\section*{Resonant phonon scattering and the $T^2$ thermal conductivity of a superconducting amorphous metal}

\subsection*{Problem}

A slab of a model superconducting wiring metal is amorphous and is held far below its transition temperature. Heat is carried by phonons, which are scattered by two-level systems. The colder face is at $T_1=$ 0.2 K, the warmer face at $T=$ 0.4 K, and the thickness is $d=$ 20 mm. The material parameters below are assumed values of the model.

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Assumed value\\
\hline
Mass density & $\rho$ & 7000 kg\,m$^{-3}$\\
Longitudinal sound speed & $v_l$ & 4500 m\,s$^{-1}$\\
Transverse sound speed & $v_t$ & 2200 m\,s$^{-1}$\\
Longitudinal coupling energy & $\gamma_l$ & 0.6 eV\\
Transverse coupling energy & $\gamma_t$ & 0.3 eV\\
Density parameter of the two-level systems & $P$ & 0.3 eV$^{-1}$\,nm$^{-3}$
\end{tabular}
\end{center}

Find:
\begin{enumerate}
\item the mean free path $l_i$ of longitudinal and transverse phonons of frequency $f=$ 20 GHz at the temperature $T$, and its ratio to the wavelength $\lambda_i$;
\item the relaxation time $\tau$ at $T$ of a symmetric two-level system whose splitting is $E=hf$;
\item the thermal conductivity $\kappa$ at $T$, and the share of it carried by phonons below $f$;
\item the heat flux $q$ through the slab.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{itemize}
\item Electronic quasiparticles are set to zero: they carry no heat, scatter no phonons and do not relax the two-level systems.
\item There are one longitudinal and two transverse phonon branches, each with $\omega=v_ik$. A sum over $i$ runs over all three branches. Frequency integrals extend to infinity.
\item A two-level system has the asymmetry $\Delta\ge0$ and the tunnelling energy $\Delta_0>0$. In the basis of its two wells its Hamiltonian is
\begin{equation}
H_0=\tfrac12\left(\Delta\,\sigma_z+\Delta_0\,\sigma_x\right),\qquad E=\sqrt{\Delta^2+\Delta_0^2}.
\end{equation}
\item A strain $e$ adds $H_1=\gamma_i e\,\sigma_z$, so that $\gamma_i=\tfrac12\,\partial\Delta/\partial e$. Here $e$ is the derivative of the displacement along the polarisation with respect to distance along the wave vector, and $\gamma_i^2$ is an average over orientations.
\item The number of two-level systems per volume in $d\Delta\,d\Delta_0$ is $(P/\Delta_0)\,d\Delta\,d\Delta_0$. Systems with either sign of asymmetry are counted together at $\Delta\ge0$, and the lower cutoff of $\Delta_0$ is set to zero.
\item The two-level systems keep their thermal populations at the local temperature. Resonant absorption and emission are the phonon scattering processes of the model, and surfaces do not scatter.
\item Fourier's law with the bulk conductivity holds at each point of the slab.
\end{itemize}

\subsection*{Result}

Define the dimensionless coupling strength
\begin{equation}
C_i=\frac{P\gamma_i^2}{\rho v_i^2}.
\end{equation}
The two-level system relaxes at the rate
\begin{equation}
\frac1\tau=\left(\frac{\gamma_l^2}{v_l^5}+\frac{2\gamma_t^2}{v_t^5}\right)\frac{\Delta_0^2E}{2\pi\rho\hbar^4}\coth\frac{E}{2k_BT}.
\label{eq:tls}
\end{equation}
The phonon mean free path follows from
\begin{equation}
\frac1{l_i}=\frac{\pi C_i\omega}{v_i}\tanh\frac{\hbar\omega}{2k_BT},
\qquad
\frac{l_i}{\lambda_i}=\frac{1}{2\pi^2C_i\tanh(\hbar\omega/2k_BT)}.
\label{eq:mfp}
\end{equation}
The thermal conductivity is
\begin{equation}
\kappa=\frac{k_B^3T^2}{6\pi\hbar^2}\sum_i\frac1{C_iv_i}
=\frac{k_B^3T^2}{6\pi\hbar^2}\left(\frac1{C_lv_l}+\frac2{C_tv_t}\right).
\label{eq:kappa}
\end{equation}

For the slab these formulas give the following answers.
\begin{enumerate}
\item $l_l=$ 0.112 mm and $l_t=$ 0.0524 mm, with $l_l/\lambda_l=$ 498 and $l_t/\lambda_t=$ 476.
\item $\tau=$ 20.6 ns.
\item $\kappa=$ 0.0180 W\,m$^{-1}$\,K$^{-1}$, of which 47.6 \% is carried below $f$.
\item $q=$ 0.105 W\,m$^{-2}$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the matrix element.}
Write $\Delta=E\cos\theta$ and $\Delta_0=E\sin\theta$ with $0<\theta\le\pi/2$. The eigenstates of $H_0$ with energies $+E/2$ and $-E/2$ are
\begin{equation}
|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
The strain couples them through
\begin{equation}
\langle+|\sigma_z|-\rangle=-2\sin\frac\theta2\cos\frac\theta2=-\sin\theta=-\frac{\Delta_0}{E}.
\end{equation}

In a volume $V$, the quantised displacement of one mode has the amplitude $\sqrt{\hbar/(2\rho V\omega)}$. Its strain amplitude is $k$ times as large. With $k=\omega/v_i$, the squared strain amplitude is
\begin{equation}
k^2\,\frac{\hbar}{2\rho V\omega}=\frac{\hbar\omega}{2\rho Vv_i^2}.
\end{equation}
For a mode that holds $n$ phonons, the squared matrix element is therefore
\begin{equation}
|M_i|^2=\gamma_i^2\,\frac{\Delta_0^2}{E^2}\,\frac{\hbar\omega}{2\rho Vv_i^2}\times
\begin{cases}n & \text{(absorption)}\\ n+1 & \text{(emission).}\end{cases}
\label{eq:matrix}
\end{equation}

\paragraph{Step 2: relaxation of a two-level system.}
One branch has $V(E/\hbar v_i)^3/(6\pi^2)$ modes with a phonon energy below $E$. Differentiation gives the number of modes per energy,
\begin{equation}
g_i(E)=\frac{VE^2}{2\pi^2\hbar^3v_i^3}.
\end{equation}
The golden rule with $\hbar\omega=E$ then gives the spontaneous emission rate into this branch:
\begin{equation}
w_i=\frac{2\pi}{\hbar}\,\gamma_i^2\,\frac{\Delta_0^2}{E^2}\,\frac{E}{2\rho Vv_i^2}\,g_i(E)
=\frac{\gamma_i^2\Delta_0^2E}{2\pi\rho\hbar^4v_i^5}.
\end{equation}

Let $n_0=1/(e^{E/k_BT}-1)$ be the thermal phonon number. The upper level empties at the rate $w_i(n_0+1)$, and the lower level empties at the rate $w_in_0$. The occupation $p_+$ of the upper level obeys
\begin{equation}
\frac{dp_+}{dt}=-w_i(n_0+1)\,p_++w_in_0\,(1-p_+).
\end{equation}
A deviation of $p_+$ from equilibrium thus decays at the sum of the two rates, which is
\begin{equation}
w_i(2n_0+1)=w_i\coth\frac{E}{2k_BT}.
\end{equation}
Adding the longitudinal branch and the two transverse branches gives Eq.~(\ref{eq:tls}).

\paragraph{Step 3: decay of a phonon mode.}
Now take one mode of frequency $\omega$ and put $x=\hbar\omega/k_BT$. The thermal occupations of the levels of a resonant system are
\begin{equation}
p_-=\frac1{1+e^{-x}},\qquad p_+=\frac{e^{-x}}{1+e^{-x}},\qquad p_--p_+=\tanh\frac x2.
\end{equation}
Let $W$ be the sum over all two-level systems of their single-phonon golden-rule rates. Absorption removes phonons at the rate $Wnp_-$, and emission adds them at the rate $W(n+1)p_+$. Hence
\begin{equation}
\frac{dn}{dt}=-W\left[np_--(n+1)p_+\right]=-W\tanh\frac x2\,(n-n_0),
\end{equation}
where $n_0=p_+/(p_--p_+)=1/(e^x-1)$ is the Bose occupation of the mode. The mode relaxes to thermal equilibrium at the rate $1/\tau_i=W\tanh(x/2)$.

To find $W$, change variables from $(\Delta,\Delta_0)$ to $(E,\theta)$. The Jacobian is $E$, so the density becomes
\begin{equation}
\frac{P}{\Delta_0}\,d\Delta\,d\Delta_0=\frac{P}{\sin\theta}\,dE\,d\theta.
\end{equation}
With Eq.~(\ref{eq:matrix}) for $n=1$ and the energy delta function of the golden rule,
\begin{equation}
W=\frac{2\pi}{\hbar}\,\gamma_i^2\,\frac{\hbar\omega}{2\rho Vv_i^2}\,VP
\int_0^\infty\!dE\,\delta(E-\hbar\omega)\int_0^{\pi/2}\!d\theta\,\frac{\sin^2\theta}{\sin\theta}
=\pi C_i\omega.
\end{equation}
Both integrals equal 1. The mean free path is $l_i=v_i\tau_i$, which proves the first part of Eq.~(\ref{eq:mfp}). Division by $\lambda_i=2\pi v_i/\omega$ proves the second part. Since $\tanh(x/2)<1$, it follows that
\begin{equation}
\frac{l_i}{\lambda_i}>\frac1{2\pi^2C_i},
\end{equation}
and the ratio tends to this bound for $\hbar\omega\gg k_BT$.

The ratio $l_l/\lambda_l$ of mean free path to wavelength for longitudinal phonons is plotted against frequency at the two face temperatures, 0.4 K and 0.2 K, with the material parameters of the problem. Both curves fall towards the bound $1/(2\pi^2C_l)$ as the frequency rises, and the curve for the lower temperature approaches it at lower frequencies.

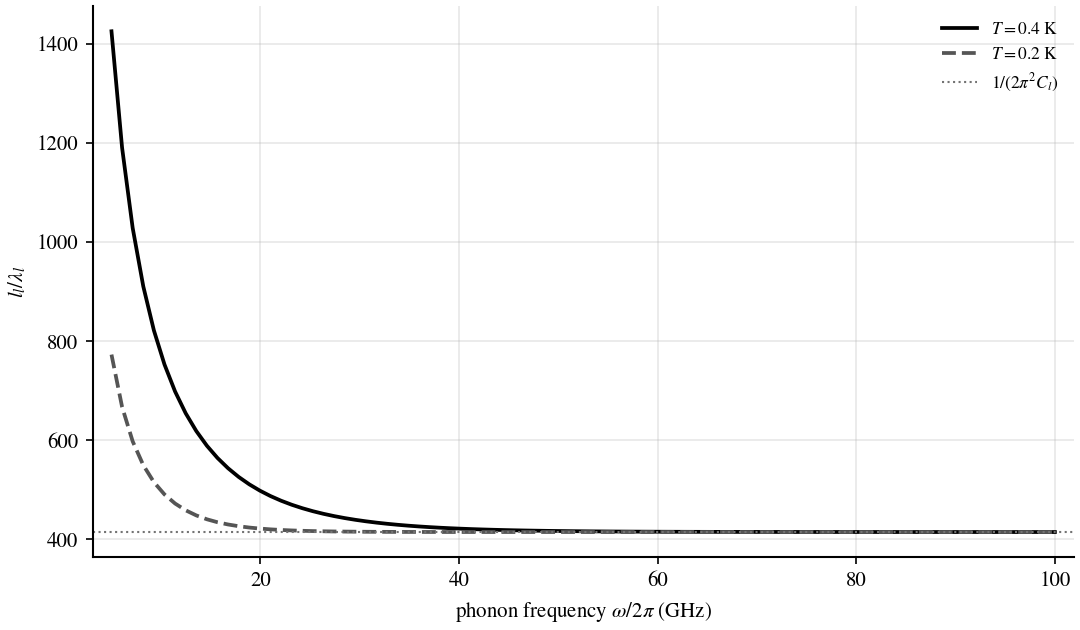

\paragraph{Step 4: the conductivity integral.}
In the relaxation-time solution of the Boltzmann equation, the direction average of $\cos^2$ gives the factor $1/3$:
\begin{equation}
\kappa=\frac13\sum_i\int_0^\infty d\omega\;
\frac{\omega^2}{2\pi^2v_i^3}\;\frac{k_Bx^2}{4\sinh^2(x/2)}\;v_il_i.
\end{equation}
The first fraction in the integrand is the number of modes per volume and frequency, and the second is the heat capacity of one mode. Insert $l_i=v_i/[\pi C_i\omega\tanh(x/2)]$ and $\omega=k_BTx/\hbar$:
\begin{equation}
\kappa=\frac{k_B^3T^2}{6\pi^3\hbar^2}\,J\sum_i\frac1{C_iv_i},\qquad
J=\int_0^\infty dx\,\frac{x^3\cosh(x/2)}{4\sinh^3(x/2)}.
\label{eq:J}
\end{equation}
The integrand tends to 2 for $x\to0$, so the integral converges at low frequency.

Two derivatives reduce $J$ to a known integral:
\begin{equation}
\frac{d}{dx}\,\frac1{4\sinh^2(x/2)}=-\frac{\cosh(x/2)}{4\sinh^3(x/2)},\qquad
\frac{d}{dx}\,\frac1{e^x-1}=-\frac1{4\sinh^2(x/2)}.
\end{equation}
Integrate by parts twice. The boundary terms vanish at both ends, and
\begin{equation}
J=3\int_0^\infty\frac{x^2\,dx}{4\sinh^2(x/2)}=6\int_0^\infty\frac{x\,dx}{e^x-1}=6\cdot\frac{\pi^2}{6}=\pi^2.
\end{equation}
Substitution in Eq.~(\ref{eq:J}) proves Eq.~(\ref{eq:kappa}).

\paragraph{Step 5: the share below a given frequency.}
The integrand of $J$ is the same for all three branches. The share of $\kappa$ carried by phonons with $\hbar\omega<Xk_BT$ is thus the integral from 0 to $X$, divided by $\pi^2$. The same two integrations by parts, applied to the part from $X$ to infinity, give
\begin{equation}
S(X)=1-\frac1{\pi^2}\left[\frac{X^3}{4\sinh^2(X/2)}+\frac{3X^2}{e^X-1}
+6\sum_{m=1}^\infty e^{-mX}\left(\frac Xm+\frac1{m^2}\right)\right].
\label{eq:share}
\end{equation}
The sum comes from expanding $1/(e^x-1)$ in powers of $e^{-x}$ and integrating each term.

\paragraph{Step 6: the slab.}
Write $\kappa=AT^2$, where $A$ does not depend on temperature. In the steady state the flux is the same at each depth. Integrating Fourier's law over the thickness gives
\begin{equation}
q=\frac1d\int_{T_1}^{T}A\,T'^2\,dT'=\frac{A\,(T^3-T_1^3)}{3d}.
\label{eq:flux}
\end{equation}

\subsection*{Numerical evaluation}

\paragraph{Coupling strengths.}
The elastic energy densities are $\rho v_l^2=$ 142 GPa and $\rho v_t^2=$ 33.9 GPa. The numerators are $P\gamma_l^2=$ 0.0173 GPa and $P\gamma_t^2=$ 0.00433 GPa. Their ratios are $C_l=$ 0.0122 \% and $C_t=$ 0.0128 \%.

\paragraph{Part 1.}
The phonon energy in thermal units is $X=hf/k_BT=$ 2.40, so $\tanh(X/2)=$ 0.834. The wavelengths $v_i/f$ are $\lambda_l=$ 225 nm and $\lambda_t=$ 110 nm. Equation~(\ref{eq:mfp}) gives $l_l=$ 0.112 mm and $l_t=$ 0.0524 mm. The lower bounds $1/(2\pi^2C_i)$ on $l_i/\lambda_i$ are 415 and 397.

\paragraph{Part 2.}
A symmetric system has $\Delta=0$ and $\Delta_0=E$. Its splitting is $E=hf=$ 0.0827 meV. The longitudinal branch by itself would give a relaxation time of 389 ns, and the two transverse branches by themselves 21.7 ns. The rates add, so
\begin{equation}
\tau=\left(\frac1{389\ \mathrm{ns}}+\frac1{21.7\ \mathrm{ns}}\right)^{-1}=20.6\ \mathrm{ns}.
\end{equation}
With $\omega=2\pi f$ the product $\omega\tau$ is 2590. The energy width $\hbar/\tau$ is thus less than a thousandth of $E$.

\paragraph{Part 3.}
The two factors of Eq.~(\ref{eq:kappa}) are
\begin{equation}
\frac{k_B^3}{6\pi\hbar^2}=0.0126\ \mathrm{W\,s^{-1}\,K^{-3}},\qquad
\sum_i\frac1{C_iv_i}=8.94\ \mathrm{s\,m^{-1}}.
\end{equation}
Their product is $A=$ 0.112 W\,m$^{-1}$\,K$^{-3}$. Multiplication by $T^2=(0.4\ \mathrm{K})^2$ gives
\begin{equation}
\kappa=0.0180\ \mathrm{W\,m^{-1}\,K^{-1}}.
\end{equation}
The two transverse branches contribute 79.6 \% of this value. Equation~(\ref{eq:share}) with $X=$ 2.40 gives $S(X)=$ 47.6 \% for the share below $f$.

\paragraph{Part 4.}
The difference of the cubes is $T^3-T_1^3=$ 0.0560 K$^3$. Equation~(\ref{eq:flux}) gives
\begin{equation}
q=\frac{(0.112\ \mathrm{W\,m^{-1}\,K^{-3}})\,(0.0560\ \mathrm{K^3})}{3\,(20\ \mathrm{mm})}
=0.105\ \mathrm{W\,m^{-2}}.
\end{equation}